Appendix A. Activation barrier for concerted reduction and cleavage of a photoacid generator

A.1 Reaction, coordinates and conventions

An excited dye S* gives one electron to a trichloromethyl triazine T–CCl₃, where T stands for the triazine ring with its other substituents. The premise is a concerted mechanism, in which electron transfer and bond cleavage form one elementary step:

S* + T–CCl₃ → S•⁺ + T–CCl₂• + Cl⁻.

The chloride ion becomes the acid HCl when it takes up a proton. That later step is not part of the barrier derived here.

Two coordinates describe the step. The first is the stretch y of the breaking C–Cl bond, measured from its equilibrium length in the generator. The second is a dimensionless coordinate X for the polarisation of the surrounding medium. It is 0 when the medium is in equilibrium with the charges of the reactants and 1 when it is in equilibrium with those of the products.

The bond in the reactant state follows a Morse curve with well depth D and range parameter β. With its zero at the minimum, the curve is

D[1 − exp(−βy)]² = D − 2D exp(−βy) + D exp(−2βy).

The last term is its repulsive part. The product state is assigned this part alone, D exp(−2βy), which falls to zero as the fragments separate. D is therefore the bond energy counted from the bottom of the well, without zero-point energy.

The medium responds linearly. Its free energy is λX² in the reactant state and λ(1 − X)² in the product state, where λ is the solvent reorganisation energy. In a resist film, the polymer matrix takes the part of the solvent.

With the abbreviation s = exp(−βy), which is positive for every finite y, the two free-energy surfaces are

R = λX² + D(1 − s)²   (A1)

P = ΔG° + λ(1 − X)² + Ds².   (A2)

Energies are counted per reacting pair, from the minimum of R. ΔG° is the free energy of the separated, relaxed products minus that of the reactants, the dye being in its relaxed excited state. Contributions that depend on neither X nor y are contained in ΔG° and are taken as constant during the step.

The system passes from R to P where the two surfaces have equal energy. The activation barrier ΔG‡ is the lowest energy on this line of crossing. With Λ = λ + D, the range considered is −Λ < ΔG° < Λ. The result to be derived is

ΔG‡ = [(λ + D)/4] [1 + ΔG°/(λ + D)]².   (A3)

A.2 First derivation: crossing at fixed bond length, then the best bond length

Hold the bond at a given stretch, so that s is fixed. Only the medium can then bring the two surfaces to equal energy. Setting R = P gives

λX² + D(1 − s)² = ΔG° + λ(1 − X)² + Ds².

The terms in X² cancel, and so do the terms in s². What remains is linear in X:

2λX = λ + ΔG° + D(2s − 1).

Hence the crossing at this bond length lies at

X_c(s) = [λ + ΔG° + D(2s − 1)]/(2λ).   (A4)

Its energy, read from the reactant surface, is

E(s) = D(1 − s)² + λX_c(s)².   (A5)

The first term is the cost of stretching the bond beforehand. The second is the cost of polarising the medium until the electron can pass.

Now let the bond length vary. From (A4), dX_c/ds = D/λ, so that

dE/ds = −2D(1 − s) + 2λX_c · (D/λ) = 2D[X_c(s) − (1 − s)].

The derivative vanishes when X_c = 1 − s. The second derivative is 2D(1 + D/λ). It is positive and independent of s, so the stationary point is the minimum of E.

Write Y for the common value of X_c and 1 − s at this point. Inserting s = 1 − Y into (A4) gives

2λY = λ + ΔG° + D(1 − 2Y),

2(λ + D)Y = λ + D + ΔG°,

Y‡ = (1/2)[1 + ΔG°/(λ + D)].   (A6)

For ΔG° < Λ this value is below 1. Then s is positive, and the crossing lies at the finite stretch

y‡ = −(1/β) ln(1 − Y‡).   (A7)

The energy there follows from (A5) with both squares equal to Y‡²:

ΔG‡ = DY‡² + λY‡² = (λ + D)Y‡².

With (A6) this is the result (A3).

A.3 Second derivation: a mixed surface and a lower bound

This route neither solves for the line of crossing nor minimises along it. It starts from a weighted mean of the two surfaces (A1) and (A2), with a real weight θ between 0 and 1:

M = (1 − θ)R + θP.

M is the surface of a fictitious state in which a fraction θ of the change from reactants to products has been made. Its medium part is

λ[(1 − θ)X² + θ(1 − X)²] = λ[X² − 2θX + θ] = λ(X − θ)² + λθ(1 − θ).

Its bond part is

D[(1 − θ)(1 − s)² + θs²] = D[s² − 2(1 − θ)s + (1 − θ)] = D[s − (1 − θ)]² + Dθ(1 − θ).

Together these give the identity

M = A(θ) + λ(X − θ)² + D[s − (1 − θ)]²,   (A8)

A(θ) = θΔG° + (λ + D)θ(1 − θ).   (A9)

Both squares in (A8) are non-negative, so M is nowhere below A(θ).

At a point of crossing R and P are equal, and their weighted mean M has the same value for every θ. The energy of any crossing point is therefore at least A(θ), whichever θ is chosen:

ΔG‡ ≥ A(θ) for every θ between 0 and 1.   (A10)

The bound becomes an equality if the minimum of M itself lies on the line of crossing. By (A8) this minimum is at X = θ and s = 1 − θ. The gap between the surfaces there is

P − R = ΔG° + λ(1 − 2θ) + D(1 − 2θ) = ΔG° + (λ + D)(1 − 2θ).

It vanishes for

θ‡ = (1/2)[1 + ΔG°/(λ + D)].   (A11)

For −Λ < ΔG° < Λ this weight lies between 0 and 1, and s = 1 − θ‡ is positive, so the point belongs to a finite bond length. It is a crossing point with energy A(θ‡). No crossing point can be lower, by (A10), and hence ΔG‡ = A(θ‡).

To evaluate it, write (A11) as ΔG° = (λ + D)(2θ‡ − 1) and insert this into (A9):

A(θ‡) = (λ + D)θ‡[(2θ‡ − 1) + (1 − θ‡)] = (λ + D)θ‡².

With (A11) this is again (A3).

The gap at the minimum of M equals the slope dA/dθ. The free energy of the fictitious state thus rises from A(0) = 0 until the gap closes, and the barrier is also the integral of the gap from θ = 0 to θ‡.

A.4 The lowest crossing is the top of a reaction path

At the reactant minimum, X = 0 and s = 1, the gap P − R is ΔG° + Λ, which is positive. For separated and relaxed products, X = 1 and s → 0, it tends to ΔG° − Λ, which is negative. Every continuous path between them therefore meets the line of crossing and has to reach at least ΔG‡.

One path reaches no higher. Let X and 1 − s both equal a parameter t that grows from 0 towards 1. On the reactant surface the energy is Λt², which rises up to the crossing at t = Y‡. On the product surface it is ΔG° + Λ(1 − t)², which falls from there on. The crossing point is the highest point of this path, so ΔG‡ is the barrier of the whole step.

A.5 What each route assumes

Both routes share these premises:

1. The bond follows a Morse curve in the reactant state and the repulsive part of the same curve, with the same D and β, in the product state. No attraction between the radical and the chloride ion is included.

2. The medium responds linearly, with one λ for both states and for every bond length.

3. Bond and medium contributions add. Other internal coordinates of the dye and the generator contribute nothing that changes during the step.

4. X and y are classical coordinates, and the electronic coupling does not lower the energy at the crossing.

5. ΔG° lies between −(λ + D) and λ + D.

The first route also requires λ > 0, because at fixed bond length the medium alone has to produce the crossing, and (A4) divides by λ. It uses the explicit form of the crossing line and the positive second derivative of E.

The second route does not divide by λ and remains valid for λ = 0, where the bond alone produces the crossing. Its inequality, that no crossing lies below the minimum of a weighted mean, holds for any two surfaces that possess such a minimum. The special forms (A1) and (A2) enter when the minimum is calculated and shown to lie on the crossing line.

The range parameter β cancels from the barrier in both routes, since y enters the energies through s alone. It sets the stretch (A7) at which the barrier is reached.

A.6 Consequences for a sensitised generator

Differentiating (A3) at fixed λ and D gives the transfer coefficient

α = ∂ΔG‡/∂ΔG° = (1/2)[1 + ΔG°/(λ + D)].   (A12)

It equals Y‡ and θ‡. At ΔG° = 0 it is 1/2, and the barrier is (λ + D)/4: one quarter of the bond energy and one quarter of the reorganisation energy.

Let E* be the free energy of the relaxed excited dye above its ground state, and ΔG°(dark) the reaction free energy with the dye in its ground state. The thermodynamic cycle gives

ΔG° = ΔG°(dark) − E*.

If λ and D are the same for both states of the dye, and both reaction free energies lie in the range of premise 5, then (A3) gives

ΔG‡(dark) − ΔG‡ = E*[α(dark) + α]/2.   (A13)

The barrier falls by the mean transfer coefficient times the excitation energy. Since both coefficients lie between 0 and 1, the reduction is smaller than E*.

A model generator shows the sizes. Its parameters are assumed: λ = 0.9 eV, D = 2.8 eV, β = 18 nm⁻¹, ΔG°(dark) = 1.0 eV and E* = 2.6 eV. The results belong to this model and not to a particular triazine.

With the excited dye:
ΔG° = −1.60 eV
α = 0.284
ΔG‡ = 0.298 eV
y‡ = 0.0185 nm

With the dye in its ground state:
ΔG° = 1.0 eV
α = 0.635
ΔG‡ = 1.49 eV
y‡ = 0.0560 nm

Excitation lowers the barrier by 1.19 eV and moves the crossing to a shorter bond.

The product curve for the excited dye meets the reactant curve at a lower energy and a smaller stretch than the one for the ground-state dye, and the horizontal lines through the two crossings mark the barriers. Plotted are R and P against y along the path X = 1 − s of A.4, with λ = 0.9 eV, D = 2.8 eV and β = 18 nm⁻¹ held fixed. For each state of the dye, energies are counted from its own reactant minimum, so that a single curve R serves both.

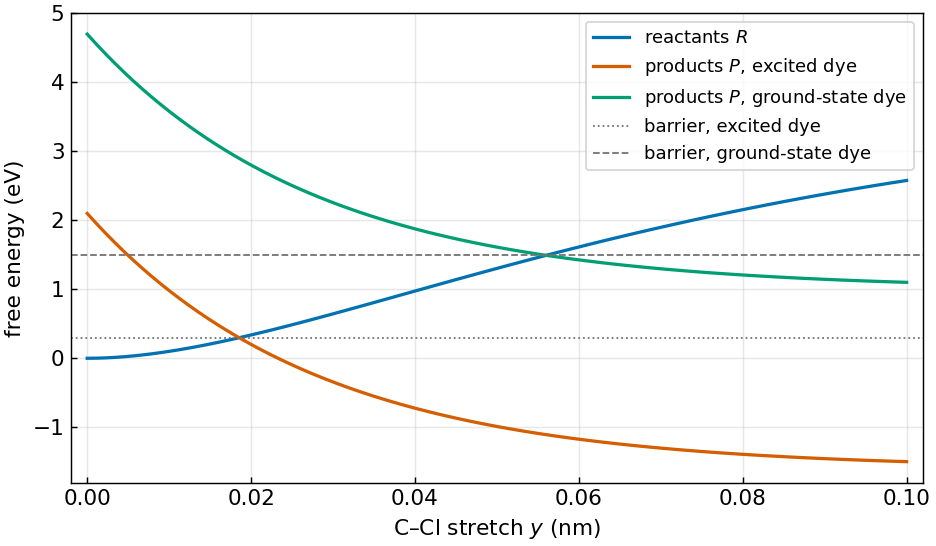

A change of bond energy acts twice. Break the C–Cl bond first and then transfer the electron from S* to the chlorine atom: the cycle gives ΔG° = D + C, where C collects the terms other than D. If C and λ are held fixed, D enters (A3) both through λ + D and through ΔG°. With r = ΔG°/(λ + D), the derivative is

dΔG‡/dD = (1 − r²)/4 + (1 + r)/2 = (1 + r)(3 − r)/4.   (A14)

The first term is the change of the intrinsic barrier, the second that of the driving force. At r = 0 a small decrease of D lowers the barrier by three quarters of that decrease. For the model generator with the excited dye, the fraction is 0.487.